\textbf{Lecturer:} Consider a model patch of a platinum contact film that carries $N$ hydrogen adatoms, $n$ of them at step sites and $N-n$ on the terrace. The premises are these. Each adatom hops from terrace to step at rate $k_+$ and back at rate $k_-$, both positive, independently of the other adatoms and without site blocking. Each unordered pair of step adatoms recombines with probability $c\,dt$ in a time $dt$ and leaves as H$_2$. Nothing else adds or removes adatoms, and the three rate constants do not change in time. I write
\begin{equation}
\lambda=k_++k_-,\qquad p=\frac{k_+}{\lambda},\qquad q=1-p,\qquad b(n)=\frac{n(n-1)}{2},
\label{eq:defs}
\end{equation}
so the recombination propensity is $c\,b(n)$. The claim is that for $c/\lambda\to0$ the number $N$ obeys a master equation of its own, with propensity $c\,p^2N(N-1)/2$.

\textbf{Student:} Recombination changes $n$ as well as $N$. Why is $N$ the slow variable?

\textbf{Lecturer:} Because hops change $n$ and leave $N$ alone. Let $P(N,n)$ be the joint probability at time $t$. Its master equation is
\begin{equation}
\begin{aligned}
\frac{dP(N,n)}{dt}={}&k_+(N-n+1)P(N,n-1)+k_-(n+1)P(N,n+1)\\
&-\left[k_+(N-n)+k_-n\right]P(N,n)\\
&+c\,b(n+2)P(N+2,n+2)-c\,b(n)P(N,n).
\end{aligned}
\label{eq:full}
\end{equation}
Sum over $n$. The hopping terms cancel in pairs, and since $b(0)=b(1)=0$,
\begin{equation}
\frac{dP(N)}{dt}=c\sum_n b(n)P(N+2,n)-c\sum_n b(n)P(N,n).
\label{eq:marginal}
\end{equation}

\textbf{Student:} That is not closed. The right-hand side still needs the joint probability.

\textbf{Lecturer:} Closure comes from the law of $n$ under hopping at fixed $N$. Try the binomial law
\begin{equation}
\pi_N(n)=\binom{N}{n}p^nq^{N-n}.
\label{eq:binomial}
\end{equation}
Since $(N-n)\binom{N}{n}=(n+1)\binom{N}{n+1}$ and $k_+/k_-=p/q$, it satisfies detailed balance,
\begin{equation}
k_+(N-n)\,\pi_N(n)=k_-(n+1)\,\pi_N(n+1),
\end{equation}
so it is stationary. Hops connect all values of $n$, so no other stationary law exists.

\textbf{Student:} Stationary for hopping alone. Recombination keeps pushing the distribution away from it. How far?

\textbf{Lecturer:} Define the deviation $R(N,n)=P(N,n)-\pi_N(n)P(N)$, which sums to zero over $n$ for each $N$. Write the hopping part of \eqref{eq:full} as $\lambda L$. Because $L\pi_N=0$,
\begin{equation}
\frac{dR}{dt}=\lambda LR+cF(t),
\end{equation}
where $F$ collects the recombination terms. $F$ also sums to zero over $n$, and it is bounded, because probabilities do not exceed one and $N$ does not exceed its initial value. The hopping generator is a sum of independent two-state generators, each with eigenvalues $0$ and $-\lambda$, so the eigenvalues for $n$ are $0,-\lambda,-2\lambda,\dots,-N\lambda$. Detailed balance makes $L$ diagonalisable, and on vectors of zero sum the eigenvalue $0$ is absent. Solving the linear equation for $R$ then gives, with constants $K_1,K_2$ that do not depend on $c$ or $\lambda$,
\begin{equation}
\|R(t)\|\le K_1e^{-\lambda t}\|R(0)\|+K_2\,\frac{c}{\lambda}.
\label{eq:bound}
\end{equation}
Now insert $P=\pi_NP(N)+R$ into \eqref{eq:marginal}:
\begin{equation}
\frac{dP(N)}{dt}=\bar a(N+2)P(N+2)-\bar a(N)P(N)+O(c\|R\|),\qquad
\bar a(N)=c\sum_n b(n)\pi_N(n).
\label{eq:slow}
\end{equation}
By \eqref{eq:bound}, the last term integrated over a time of order $1/c$ contributes $O(c/\lambda)$. Dropping it therefore changes $P(N)$ by $O(c/\lambda)$ on that time scale, which vanishes in the limit.

\textbf{Student:} To get $\bar a$, may I put the mean $n=pN$ into $c\,b(n)$?

\textbf{Lecturer:} No, because $b$ is quadratic. Use $n(n-1)\binom{N}{n}=N(N-1)\binom{N-2}{n-2}$:
\begin{equation}
\bar a(N)=\frac{c}{2}N(N-1)p^2\sum_{n=2}^{N}\binom{N-2}{n-2}p^{n-2}q^{N-n}
=\frac{c\,p^2N(N-1)}{2}.
\label{eq:result}
\end{equation}
The sum is $(p+q)^{N-2}=1$. Your substitution gives $c\,pN(pN-1)/2$, which is too small by $c\,Npq/2$, half the variance of $n$ times $c$. There is a direct reading of \eqref{eq:result}: there are $N(N-1)/2$ pairs, and each has both members at steps with probability $p^2$.

\textbf{Student:} Here is my real objection. A recombination takes two adatoms from the steps. Doesn't that leave the steps depleted, so that the next wait starts out of equilibrium?

\textbf{Lecturer:} Two effects compete. Recombination removes two step adatoms, but it also tends to happen when the steps are crowded. Let $y(n)$ be the mean time spent at $n$ before the event, for $N\ge2$ and a start law $\mu$. It obeys $\lambda Ly-c\,b\,y=-\mu$. At leading order in $c/\lambda$, $y$ must be proportional to $\pi_N$, and summing the equation over $n$ fixes $y=\pi_N/\bar a$. The event then occurs from $n$ with probability
\begin{equation}
\frac{c\,b(n)\pi_N(n)}{\bar a(N)}=\binom{N-2}{n-2}p^{n-2}q^{N-n}=\pi_{N-2}(n-2).
\label{eq:restart}
\end{equation}
After removal of the pair, $n-2$ adatoms remain at steps, and their law is the equilibrium law for $N-2$. At this order the two effects cancel.

\textbf{Student:} Then how large is the first error in the propensity? I would guess $\bar a/\lambda$, which grows like $N^2$.

\textbf{Lecturer:} Let us compute it from the mean wait. Fix $N\ge2$, let $u(n)$ be the mean time to the next recombination from state $n$, and set $U=\lambda u$ and $r=c/\lambda$. Conditioning on the first short time step gives
\begin{equation}
GU-r\,b\,U=-1,\qquad
Gf(n)=p(N-n)\left[f(n+1)-f(n)\right]+q\,n\left[f(n-1)-f(n)\right].
\label{eq:backward}
\end{equation}
This is a finite linear system, so $U$ is a rational function of $r$ and has a Laurent series at $r=0$. Let $\langle\cdot\rangle$ be the average over $\pi_N$. Stationarity means $\langle Gf\rangle=0$ for every $f$, and $Gf=0$ forces $f$ to be constant.

\textbf{Student:} Could the series start with $r^{-2}$?

\textbf{Lecturer:} Its leading coefficient would be a constant $C$, and the average of the next order would read $0=C\langle b\rangle$, so $C=0$. The same argument excludes higher poles. Put $U=U_{-1}/r+U_0+rU_1+\dots$ and collect powers:
\begin{equation}
GU_{-1}=0,\qquad GU_0=b\,U_{-1}-1,\qquad GU_1=b\,U_0.
\end{equation}
The first equation makes $U_{-1}$ constant, and averaging the second gives $U_{-1}=1/\langle b\rangle$. Let $g$ solve $Gg=b-\langle b\rangle$ with $\langle g\rangle=0$. Then $U_0=g/\langle b\rangle+\kappa$, and averaging the third equation gives $\kappa=-\langle bg\rangle/\langle b\rangle^2$.

\textbf{Student:} And $g$ itself?

\textbf{Lecturer:} Use two polynomials,
\begin{equation}
\phi_1=n-Np,\qquad
\phi_2=\frac{n(n-1)}{2}-p(N-1)n+\frac{p^2N(N-1)}{2}.
\end{equation}
Insertion into \eqref{eq:backward} gives $G\phi_1=-\phi_1$ and $G\phi_2=-2\phi_2$. Since $b-\langle b\rangle=p(N-1)\phi_1+\phi_2$,
\begin{equation}
g=-p(N-1)\phi_1-\tfrac12\phi_2.
\end{equation}
To average, give adatom $i$ the variable $\delta_i=1-p$ at a step and $\delta_i=-p$ on the terrace. Then $\phi_1=\sum_i\delta_i$ and $\phi_2=\sum_{i<j}\delta_i\delta_j$. The $\delta_i$ are independent with mean zero and variance $pq$, hence
\begin{equation}
\langle\phi_1^2\rangle=Npq,\qquad
\langle\phi_2^2\rangle=\frac{N(N-1)}{2}p^2q^2,\qquad
\langle\phi_1\phi_2\rangle=0.
\end{equation}
Therefore
\begin{equation}
-\langle bg\rangle=p^3q\,N(N-1)^2+\frac{N(N-1)}{4}p^2q^2.
\end{equation}
For a start in $\pi_N$ the mean wait is $T=\langle U\rangle/\lambda$. Multiplying by $\bar a=c\langle b\rangle$,
\begin{equation}
\bar a\,T=1+\varepsilon+O(r^2),\qquad
\varepsilon=\frac{c}{\lambda}\left[2pq(N-1)+\frac{q^2}{2}\right]\le\frac{cN}{2\lambda}.
\label{eq:error}
\end{equation}
The bound follows from $2pq\le1/2$ and $q^2\le1$. The effective propensity $1/T$ is thus $\bar a(1-\varepsilon)$ to first order, and the relative error is of order $cN/\lambda$, one power of $N$ below your guess.

\textbf{Student:} That assumed a start in equilibrium. Later waits start from \eqref{eq:restart}, which holds at leading order.

\textbf{Lecturer:} Their start law differs from the binomial by $O(r)$. The leading term of $U$ does not depend on $n$, so this shifts the average of $U$ by $O(r)$, while that average is itself of order $1/r$. The relative change is $O(r^2)$, and $\varepsilon$ stands for each wait with at least two adatoms left.

\textbf{Student:} Show me numbers for the platinum patch.

\textbf{Lecturer:} Start with $N=$ 12 adatoms in hopping equilibrium. The model parameters are assumed: $k_+=$ 2000~s$^{-1}$, $k_-=$ 6000~s$^{-1}$ and $c=$ 40~s$^{-1}$. Then $\lambda=$ 8000~s$^{-1}$ and $p=$ 0.250. Equation \eqref{eq:result} gives
\begin{equation}
\bar a=\text{165~s}^{-1},\qquad \frac{\bar a}{\lambda}=\text{0.0206}.
\end{equation}
Putting the mean $n$ into $c\,b(n)$ would have given 120~s$^{-1}$.

\textbf{Student:} And the wait for the first H$_2$?

\textbf{Lecturer:} The slow-scale value is $1/\bar a=$ 6.061~ms. Equation \eqref{eq:error} gives $\varepsilon=$ 2.20\,\%, which raises it to 6.194~ms. Solving the full linear system \eqref{eq:backward} for all values of $n$ gives 6.191~ms. The first-order correction reproduces the shift from $1/\bar a$ to within a tenth of $\varepsilon/\bar a$. For this model patch, the slow-scale propensity replaces the hopping events at a cost of 2.2\,\% in the mean wait.

The plot below shows the mean wait for the first H$_2$, multiplied by $\bar a$, as $c$ varies with $N=$ 12, $k_+=$ 2000~s$^{-1}$ and $k_-=$ 6000~s$^{-1}$ held fixed and a start in hopping equilibrium. Towards small $c$ the full result approaches the slow-scale limit along the first-order line. At larger $c$ it bends below that line, so the first-order correction then overestimates the delay.

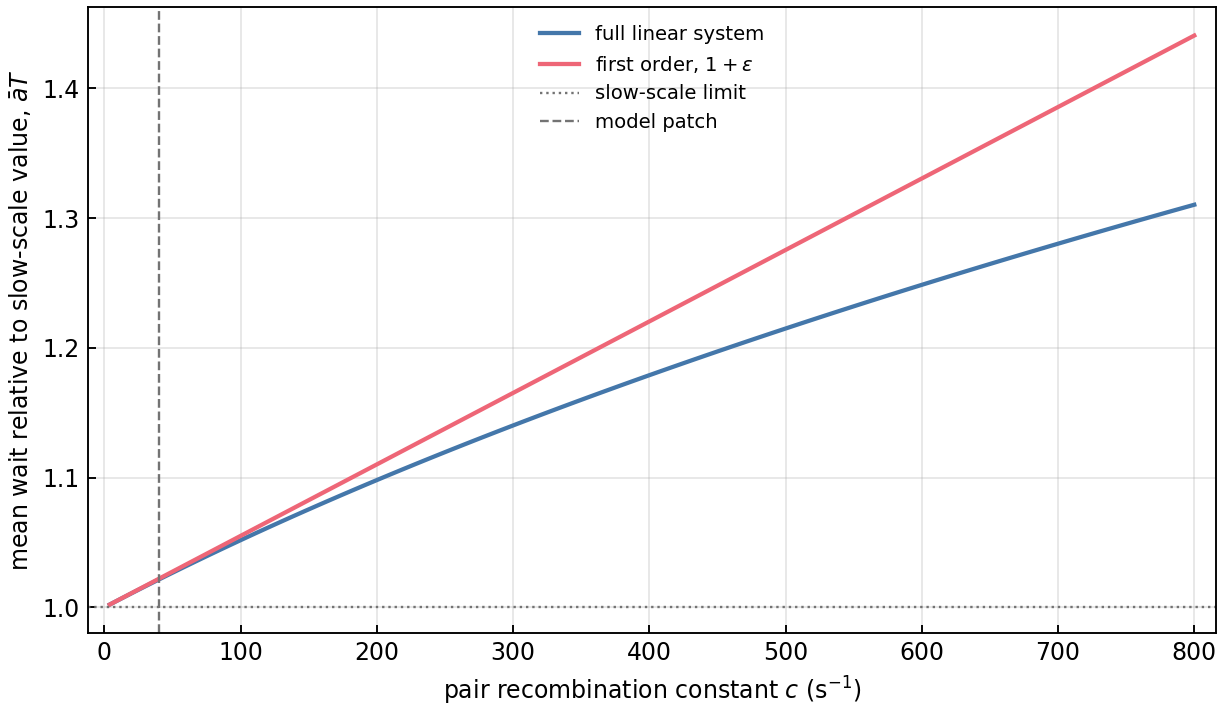

